# Pseudorotation levels of the linear $E\otimes e$ problem: a wrong attempt and its repair

The attempt in §2 is **wrong**: it reaches a pseudorotation energy proportional to $j^2-\frac14$. The Hamiltonian and conventions of §1 are used throughout. The correct levels are derived in §5.

## 1. Premises and conventions

- Two degenerate electronic states, $|1\rangle$ and $|2\rangle$, independent of the nuclear coordinates. Matrices act on this pair, with $\sigma_z=\mathrm{diag}(1,-1)$. Spin is left out.
- One doubly degenerate harmonic vibration, with dimensionless coordinates $x=\rho\cos\varphi$ and $y=\rho\sin\varphi$.
- Coupling linear in the coordinates, with constant $k>0$.
- $\hbar=1$, so the vibrational quantum $\omega$ and the constant $k$ are energies. The dimensionless coupling is $g=k/\omega$.
- The zero of energy is the electronic degeneracy at $\rho=0$.
- Strong coupling means $g^2\gg n+\frac12$ and $g^2\gg|j|$, for the radial quantum number $n$ and the angular quantum number $j$ introduced below.

**Hamiltonian.**

$$H=\frac{\omega}{2}\left(-\nabla^2+\rho^2\right)+k\rho\,M,\qquad M=\begin{pmatrix}0&e^{-i\varphi}\\ e^{i\varphi}&0\end{pmatrix},\tag{1}$$

with $\nabla^2=\rho^{-1}\partial_\rho\,\rho\,\partial_\rho+\rho^{-2}\partial_\varphi^2$.

**Conserved quantity.** The vibrational angular momentum $l=-i\partial_\varphi$ commutes with the oscillator part of $H$. For the coupling, $[l,M]=-i\,\partial_\varphi M=-[\frac12\sigma_z,M]$. Hence

$$J=l+\tfrac12\sigma_z$$

commutes with $H$. Both components of a wave function are single-valued in $\varphi$, so $l$ has integer eigenvalues. The eigenvalues of the vibronic angular momentum $J$ are therefore half-odd: $j=\pm\frac12,\pm\frac32,\dots$

**Adiabatic sheets.** $M$ has eigenvalues $\pm1$, giving the potentials $U_\pm=\frac12\omega\rho^2\pm k\rho$. Complete the square on the lower sheet:

$$U_-=\frac{\omega}{2}(\rho-\rho_0)^2-E_{JT},\qquad \rho_0=\frac{k}{\omega}=g,\qquad E_{JT}=\frac{k^2}{2\omega}=\frac{\omega g^2}{2}.\tag{2}$$

The minimum is a circular trough of radius $\rho_0$. The upper sheet lies $2k\rho_0=4E_{JT}$ above it. Define the pseudorotation constant

$$B=\frac{\omega}{2\rho_0^2}=\frac{\omega}{2g^2}=\frac{\omega^2}{4E_{JT}}.\tag{3}$$

**Adiabatic states.** Choose the phases as

$$|\pm\rangle=\frac{1}{\sqrt2}\begin{pmatrix}e^{-i\varphi/2}\\ \pm e^{i\varphi/2}\end{pmatrix},\qquad \partial_\varphi|\pm\rangle=-\frac{i}{2}\,|\mp\rangle.\tag{4}$$

These states do not depend on $\rho$. They change sign under $\varphi\to\varphi+2\pi$ and satisfy $J|\pm\rangle=0$.

**Expansion about the trough.** Put $\xi=\rho-g$. An oscillator function centred on the trough carries a factor $e^{-g^2/2}$ at $\rho=0$, which contributes to no power of $1/g$. In expansions in $1/g$, the variable $\xi$ therefore runs over the whole real line.

## 2. The wrong attempt

**One of the following five lines is faulty, and the result is wrong.**

**Line 1.** The gap $4E_{JT}$ is large compared with $\omega$, so keep the lower sheet alone:

$$\Psi=\chi(\rho,\varphi)\,|-\rangle,\qquad \chi=\frac{u(\rho)}{\sqrt{2\pi\rho}}\,e^{ij\varphi},\qquad u(0)=0.\tag{W1}$$

Half-odd $j$ compensates the sign change of $|-\rangle$. Then $\Psi$ is single-valued and $J\Psi=j\Psi$.

**Line 2.** Project $H\Psi$ on $\langle-|$. By (4), $\langle-|\partial_\varphi|-\rangle=0$, so pass the angular derivatives through the electronic state:

$$\langle-|\,\partial_\varphi^2\,\Psi=\partial_\varphi^2\chi=-j^2\chi.\tag{W2}$$

**Line 3.** Remove the first radial derivative:

$$\frac1\rho\,\partial_\rho\,\rho\,\partial_\rho\,\frac{u}{\sqrt\rho}=\frac{1}{\sqrt\rho}\left(u''+\frac{u}{4\rho^2}\right).\tag{W3}$$

**Line 4.** Collect the terms:

$$\omega\left[-\frac12\frac{d^2}{d\rho^2}+\frac12(\rho-g)^2+\frac{j^2-\frac14}{2\rho^2}\right]u=(E+E_{JT})\,u.\tag{W4}$$

**Line 5.** Put $\rho=g$ in the centrifugal term. A harmonic oscillator remains, with $n=0,1,2,\dots$:

$$E^{\text{wrong}}_{nj}=-E_{JT}+\omega\left(n+\tfrac12\right)+B\left(j^2-\tfrac14\right).\tag{W5}$$

Measure levels from the bottom of the trough plus the radial zero-point energy:

$$\Delta=E+E_{JT}-\frac{\omega}{2}.\tag{5}$$

The attempt claims $\Delta=0$, through order $B$, for the ground level $n=0$, $j=\pm\frac12$.

## 3. The symptom

Formula (W5) gives a doubly degenerate ground level and successive spacings $2B$, $4B$, $6B$. Neither property changes when a constant is added to all levels, so neither tests such a constant. The test has to use an absolute energy.

### A reference without the adiabatic approximation

Let $c_x$ and $c_y$ be the oscillator lowering operators, with $x=(c_x+c_x^\dagger)/\sqrt2$ and likewise for $y$. Define $c_\pm=(c_x\mp ic_y)/\sqrt2$, with occupation numbers $n_\pm$. The oscillator energy is $\omega(n_++n_-+1)$, and

$$l=n_+-n_-,\qquad \rho e^{i\varphi}=c_+^\dagger+c_-.$$

For fixed $j>0$, order the basis states in a chain $m=0,1,2,\dots$, with $r=0,1,2,\dots$:

- $m=2r$: electronic state $|1\rangle$, with $n_+=j-\frac12+r$ and $n_-=r$.
- $m=2r+1$: electronic state $|2\rangle$, with $n_+=j+\frac12+r$ and $n_-=r$.

The coupling connects neighbours in the chain. So (1) becomes a real symmetric tridiagonal matrix:

$$H_{mm}=\omega\left(j+\tfrac12+m\right),\qquad H_{2r,2r+1}=k\sqrt{j+\tfrac12+r},\qquad H_{2r+1,2r+2}=k\sqrt{r+1}.\tag{6}$$

"Matrix" values below are eigenvalues of (6) with 50 basis states. For the lowest $j=\frac12$ level at the largest coupling used, going to 60 states changes $\Delta$ by less than one part in $10^5$.

### An expectation value that is too low

Lines 1 to 4 present the operator in (W4) as the projection of $H$ on the states (W1). If that is true, its expectation value for any admissible $u$ equals that of $H+E_{JT}$ in the state $\Psi$. By the variational principle, the resulting energy cannot lie below the lowest eigenvalue of $H$ with the same $j$.

Take $j=\frac12$, where the centrifugal term of (W4) vanishes. The operator that measures $\Delta/\omega$ is then

$$\hat d=-\frac12\frac{d^2}{d\rho^2}+\frac12(\rho-g)^2-\frac12.$$

Choose a trial function that vanishes at the origin:

$$u=G_1-G_2,\qquad G_1=e^{-(\rho-g)^2/2},\qquad G_2=e^{-(\rho+g)^2/2}.\tag{7}$$

Since $\hat d\,G_1=0$ and $\hat d\,G_2=-2g\rho\,G_2$, we have $\hat d\,u=2g\rho\,G_2$. The Gaussian integrals are

$$\int_0^\infty u^2\,d\rho=\sqrt\pi\left(1-e^{-g^2}\right),\qquad \int_0^\infty u\,\hat d\,u\,d\rho=\sqrt\pi\,g^2\,\mathrm{erfc}\,g.$$

Divide, and use $\omega=2g^2B$:

$$\frac{\Delta^{\text{wrong}}_{\text{trial}}}{B}=\frac{2g^4\,\mathrm{erfc}\,g}{1-e^{-g^2}}.\tag{8}$$

No expansion in $1/g$ enters (8). The table compares values of $\Delta/B$ for the lowest $j=\frac12$ level.

| $g^2$ | wrong levels (W5) | wrong trial value (8) | matrix (6) |
|---|---|---|---|
| 8 | 0 | 0.00811 | 0.3192 |
| 16 | 0 | 7.89 × 10⁻⁶ | 0.2774 |
| 32 | 0 | 2.55 × 10⁻¹² | 0.2626 |

**First sign.** In every row the supposed expectation value lies below the lowest eigenvalue. This contradicts the variational principle, so the operator in (W4) is not the projection of $H$.

**Second sign.** If (W5) were right through order $B$, the last column would tend to zero with growing $g$. Linear extrapolation of its last two entries in $1/g^2$ gives 0.248 at $1/g^2=0$. An energy close to $B/4$ is missing, and it is of the order that the attempt claims to keep.

## 4. The faulty line

Line 1 restricts the trial space, which cannot lower the minimum of the energy. Line 3 is an identity. Line 4 collects the earlier lines. Line 5 was not used in (8). That leaves **line 2**.

The product rule gives three terms:

$$\partial_\varphi^2\big(\chi|-\rangle\big)=(\partial_\varphi^2\chi)\,|-\rangle+2(\partial_\varphi\chi)\,\partial_\varphi|-\rangle+\chi\,\partial_\varphi^2|-\rangle.$$

The condition $\langle-|\partial_\varphi|-\rangle=0$ removes the second term from the projection. It does not remove the third. Applying (4) twice gives $\partial_\varphi^2|-\rangle=-\frac14|-\rangle$, so line 2 should read

$$\langle-|\,\partial_\varphi^2\,\Psi=-\left(j^2+\tfrac14\right)\chi.\tag{9}$$

The omitted energy is the **diagonal Born–Huang term**:

$$U_{BH}=\frac{\omega}{2\rho^2}\,\big\|\partial_\varphi|-\rangle\big\|^2=\frac{\omega}{8\rho^2}.\tag{10}$$

It is positive, so its omission lowers the energy: the first sign. At the trough it equals $\omega/(8g^2)=B/4$: the second sign.

**Check in the fixed basis.** By (4), the two components of (W1) vary as $e^{i(j-1/2)\varphi}$ and $e^{i(j+1/2)\varphi}$, with equal weights. Therefore

$$\langle l^2\rangle=\tfrac12\left[\left(j-\tfrac12\right)^2+\left(j+\tfrac12\right)^2\right]=j^2+\tfrac14.$$

The nuclear kinetic energy contains $l^2$. Line 2 replaced it by $J^2$.

**A change of phase does not remove the term.** Multiply $|-\rangle$ by any smooth phase factor $e^{i\theta(\varphi)}$. The component of its derivative along $|-\rangle$ changes. The component along $|+\rangle$ keeps the modulus $\frac12$, and the square of this modulus is the $\frac14$ in (9).

**A large gap does not remove it either.** The term (10) and the retained term $\omega j^2/(2\rho^2)$ have the ratio $1/(4j^2)$, independent of $g$. For $|j|=\frac12$ they are equal.

## 5. The mended derivation

**Step 1: keep both sheets.** A general state of given $j$ is

$$\Psi=\frac{e^{ij\varphi}}{\sqrt{2\pi\rho}}\Big[u_-(\rho)\,|-\rangle+u_+(\rho)\,|+\rangle\Big].$$

From (4),

$$\partial_\varphi^2\Big(e^{ij\varphi}|\pm\rangle\Big)=e^{ij\varphi}\Big[-\left(j^2+\tfrac14\right)|\pm\rangle+j\,|\mp\rangle\Big].\tag{11}$$

**Step 2: collect the terms in $1/\rho^2$.** On either sheet the coefficient of $\omega/(2\rho^2)$ has three parts: $j^2$ from the factor $e^{ij\varphi}$, $+\frac14$ from the Born–Huang term, and $-\frac14$ from the radial identity (W3). The two quarters cancel. The radial equations, equivalent to (1), are

$$\omega\left[-\frac12\frac{d^2}{d\rho^2}+\frac{\rho^2}{2}\pm g\rho+\frac{j^2}{2\rho^2}\right]u_\pm-\frac{\omega j}{2\rho^2}\,u_\mp=E\,u_\pm.\tag{12}$$

**Step 3: degeneracy.** The replacement $j\to-j$, $u_+\to-u_+$ leaves (12) unchanged. The levels with $j$ and $-j$ thus coincide at every coupling strength. Since $j=0$ does not occur, each level belongs to such a pair.

**Step 4: eliminate the upper sheet.** At the trough the off-diagonal element in (12) is $-\omega j/(2g^2)$, and the gap is $2\omega g^2$. At strong coupling the gap is large compared with the radial vibrational energy. Second-order perturbation theory then gives the leading shift

$$-\frac{\left[\omega j/(2g^2)\right]^2}{2\omega g^2}=-\frac{\omega j^2}{8g^6}.$$

This is of order $g^{-6}$, whereas $B$ is of order $g^{-2}$. Through order $g^{-4}$ the lower sheet suffices:

$$\omega\left[-\frac12\frac{d^2}{d\rho^2}+\frac12(\rho-g)^2+\frac{j^2}{2\rho^2}\right]u_-=(E+E_{JT})\,u_-.\tag{13}$$

**Step 5: expand about the trough.**

$$\frac{j^2}{2\rho^2}=\frac{j^2}{2g^2}-\frac{j^2\xi}{g^3}+\frac{3j^2\xi^2}{2g^4}-\frac{2j^2\xi^3}{g^5}+\frac{5j^2\xi^4}{2g^6}-\dots$$

In oscillator state $n$, odd powers of $\xi$ have zero mean, while $\langle\xi^2\rangle=n+\frac12$ and $\langle\xi^4\rangle=\frac34(2n^2+2n+1)$. The linear term displaces the oscillator; its shift follows by completing the square. The cubic term first contributes at order $g^{-8}$, together with the linear one. Through order $g^{-6}$ the shifts are:

| source | shift divided by $\omega$ |
|---|---|
| constant term | $j^2/(2g^2)$ |
| quadratic term | $3j^2(n+\frac12)/(2g^4)$ |
| linear term | $-j^4/(2g^6)$ |
| quartic term | $15j^2(2n^2+2n+1)/(8g^6)$ |
| upper sheet (step 4) | $-j^2/(8g^6)$ |

Under the premises $g^2\gg n+\frac12$ and $g^2\gg|j|$, each later entry is small compared with the first.

**Result.** Through order $B$,

$$\boxed{E_{nj}=-E_{JT}+\omega\left(n+\tfrac12\right)+\frac{\omega^2}{4E_{JT}}\,j^2,\qquad j=\pm\tfrac12,\pm\tfrac32,\dots}\tag{14}$$

With the next order included,

$$E_{nj}=-E_{JT}+\omega\left(n+\tfrac12\right)+Bj^2\left[1+\frac{3\left(n+\frac12\right)}{g^2}\right]+O\!\left(\omega g^{-6}\right).\tag{15}$$

Consequences of (14):

- The ground level is the doublet $n=0$, $j=\pm\frac12$, with $\Delta=B/4$.
- For $j>0$, $E_{n,j+1}-E_{nj}=B(2j+1)$. The first three spacings are $2B$, $4B$, $6B$, in the ratio $1:2:3$.

### The symptom is gone

Adding the mean of (10) to (8) gives the true expectation value of $H$ for the trial function (7):

$$\frac{\Delta_{\text{trial}}}{B}=\frac{2g^4\,\mathrm{erfc}\,g}{1-e^{-g^2}}+\frac{g^2}{4}\,\frac{\int_0^\infty u^2\rho^{-2}\,d\rho}{\int_0^\infty u^2\,d\rho}.\tag{16}$$

Values of $\Delta/B$ for the ground level, with (16) integrated numerically:

| $g^2$ | result (14) | next order (15) | matrix (6) | trial value (16) |
|---|---|---|---|---|
| 8 | 1/4 | 0.2969 | 0.3192 | 0.3359 |
| 16 | 1/4 | 0.2734 | 0.2774 | 0.2783 |
| 32 | 1/4 | 0.2617 | 0.2626 | 0.2628 |

The trial value now lies above the matrix value in every row, as the variational principle requires. The matrix values approach $\frac14$ as $g$ grows. Formulas (14) and (15) are truncated series rather than expectation values, so the variational bound does not apply to them.

The ratio $\Delta/B$ for the ground level $n=0$, $j=\pm\frac12$ is plotted against $g^2$, with the matrix (6) taken in 50 basis states. The wrong trial value (8) lies below the matrix curve over the range shown and falls to the zero claimed by (W5). With the Born–Huang term added, the trial value (16) stays above the matrix curve, and both approach $\frac14$ together with the next-order formula (15).

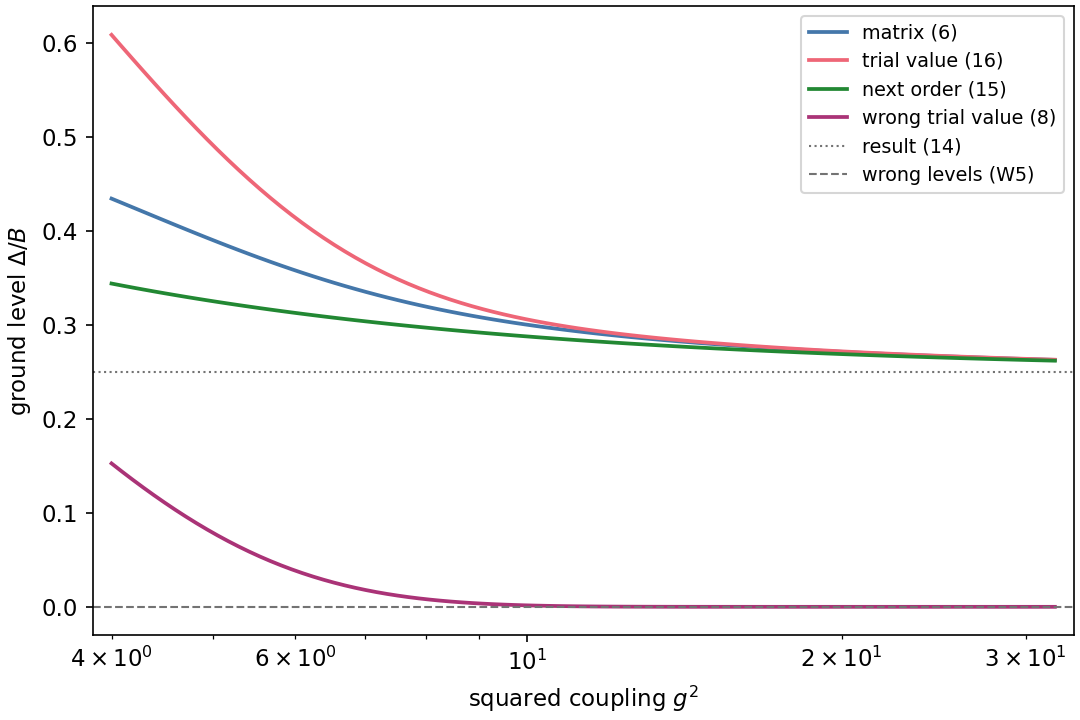

At $g^2$ = 32, the first three spacings from the matrix are in the ratio 1 : 1.99 : 2.95.

## 6. Size of the error in a cyclopentadienyl model

### The model

Represent the X state of the cyclopentadienyl radical by a regular five-site ring with one $\pi$ orbital per site, five independent electrons and a nearest-neighbour hopping energy $\beta<0$.

- The orbitals carry a ring index $\lambda=0,\pm1,\pm2$ and have energies $2\beta\cos(2\pi\lambda/5)$ relative to the site energy.
- Two electrons fill $\lambda=0$, and three enter $\lambda=\pm1$. The two ways of placing the hole give the degenerate states $|1\rangle$ and $|2\rangle$.
- These states differ in ring index by 2, modulo 5. An in-plane vibrational pair of index $\pm2$ can therefore couple them linearly, as in (1).
- Products of two such coordinates carry index $0$ or $\pm4$. Neither equals $\pm2$ modulo 5, so the fivefold symmetry forbids a coupling between the two states that is quadratic in this pair.

Keep one effective vibrational pair. Quote energies as wavenumbers. Take the **assumed** parameters $\omega$ = 500 cm⁻¹ and $E_{JT}$ = 2000 cm⁻¹, chosen to give $g^2\gg1$. All numbers below belong to this model and are not data on the radical.

From (2) and (3): $k$ = 1414 cm⁻¹, $g^2$ = 8.0, $\rho_0$ = 2.83 and $B$ = 31.25 cm⁻¹.

### The shift

Subtract (14) from (W5):

$$E^{\text{wrong}}_{nj}-E_{nj}=-\frac B4=-\frac{\omega^2}{16E_{JT}}.\tag{17}$$

Every level comes out too low by 7.8 cm⁻¹. This is the whole pseudorotation energy of the ground level in (14), one eighth of the first spacing $2B$, and 0.39 % of $E_{JT}$.

The table gives $\Delta$ in cm⁻¹ for $n=0$. The strong-coupling formulas are evaluated in every row, whether or not their premise $g^2\gg|j|$ is met.

| $j$ | wrong (W5) | mended (14) | next order (15) | matrix (6) |
|---|---|---|---|---|
| $\pm\frac12$ | 0 | 7.8 | 9.3 | 10.0 |
| $\pm\frac32$ | 62.5 | 70.3 | 83.5 | 83.0 |
| $\pm\frac52$ | 187.5 | 195.3 | 231.9 | 211.1 |
| $\pm\frac72$ | 375.0 | 382.8 | 454.6 | 379.4 |

### Slip and truncation compared

**Ground level.** The attempt misses the matrix value by 10.0 cm⁻¹. The trough value $B/4$ of the omitted term (10) accounts for 78 % of this. The mended formula (14) reduces the discrepancy to 2.2 cm⁻¹, and (15) reduces it to 0.7 cm⁻¹.

**Excited pseudorotation levels.** The shift (17) is independent of $j$, while the first term dropped from (14) grows as $j^2$. At $|j|=\frac32$, formula (14) misses the matrix value by 12.7 cm⁻¹, which already exceeds the shift.

**Spacings.** The shift (17) cancels in every difference of levels, so (W5) and (14) both give $1:2:3$. The matrix gives 1 : 1.75 : 2.30 for this model. That departure comes from the terms beyond (14) and is not caused by the slip.

### Where the error enters a spectrum

**Band origin.** Consider absorption from the ground doublet to a level of another electronic state with given energy $E_f$. The transition energy is $E_f-E_{0,1/2}$. The attempt places it too high by $B/4$, or 7.8 cm⁻¹ in the model, relative to (14).

**Radial interval.** Expanding (W4) as in step 5 gives (15) with $j^2-\frac14$ in place of $j^2$. The interval from $n$ to $n+1$ at fixed $j$ is then too small, at order $g^{-4}$, by

$$\frac{3B}{4g^2}=\frac{3\omega}{8g^4},$$

which is 2.9 cm⁻¹ in the model.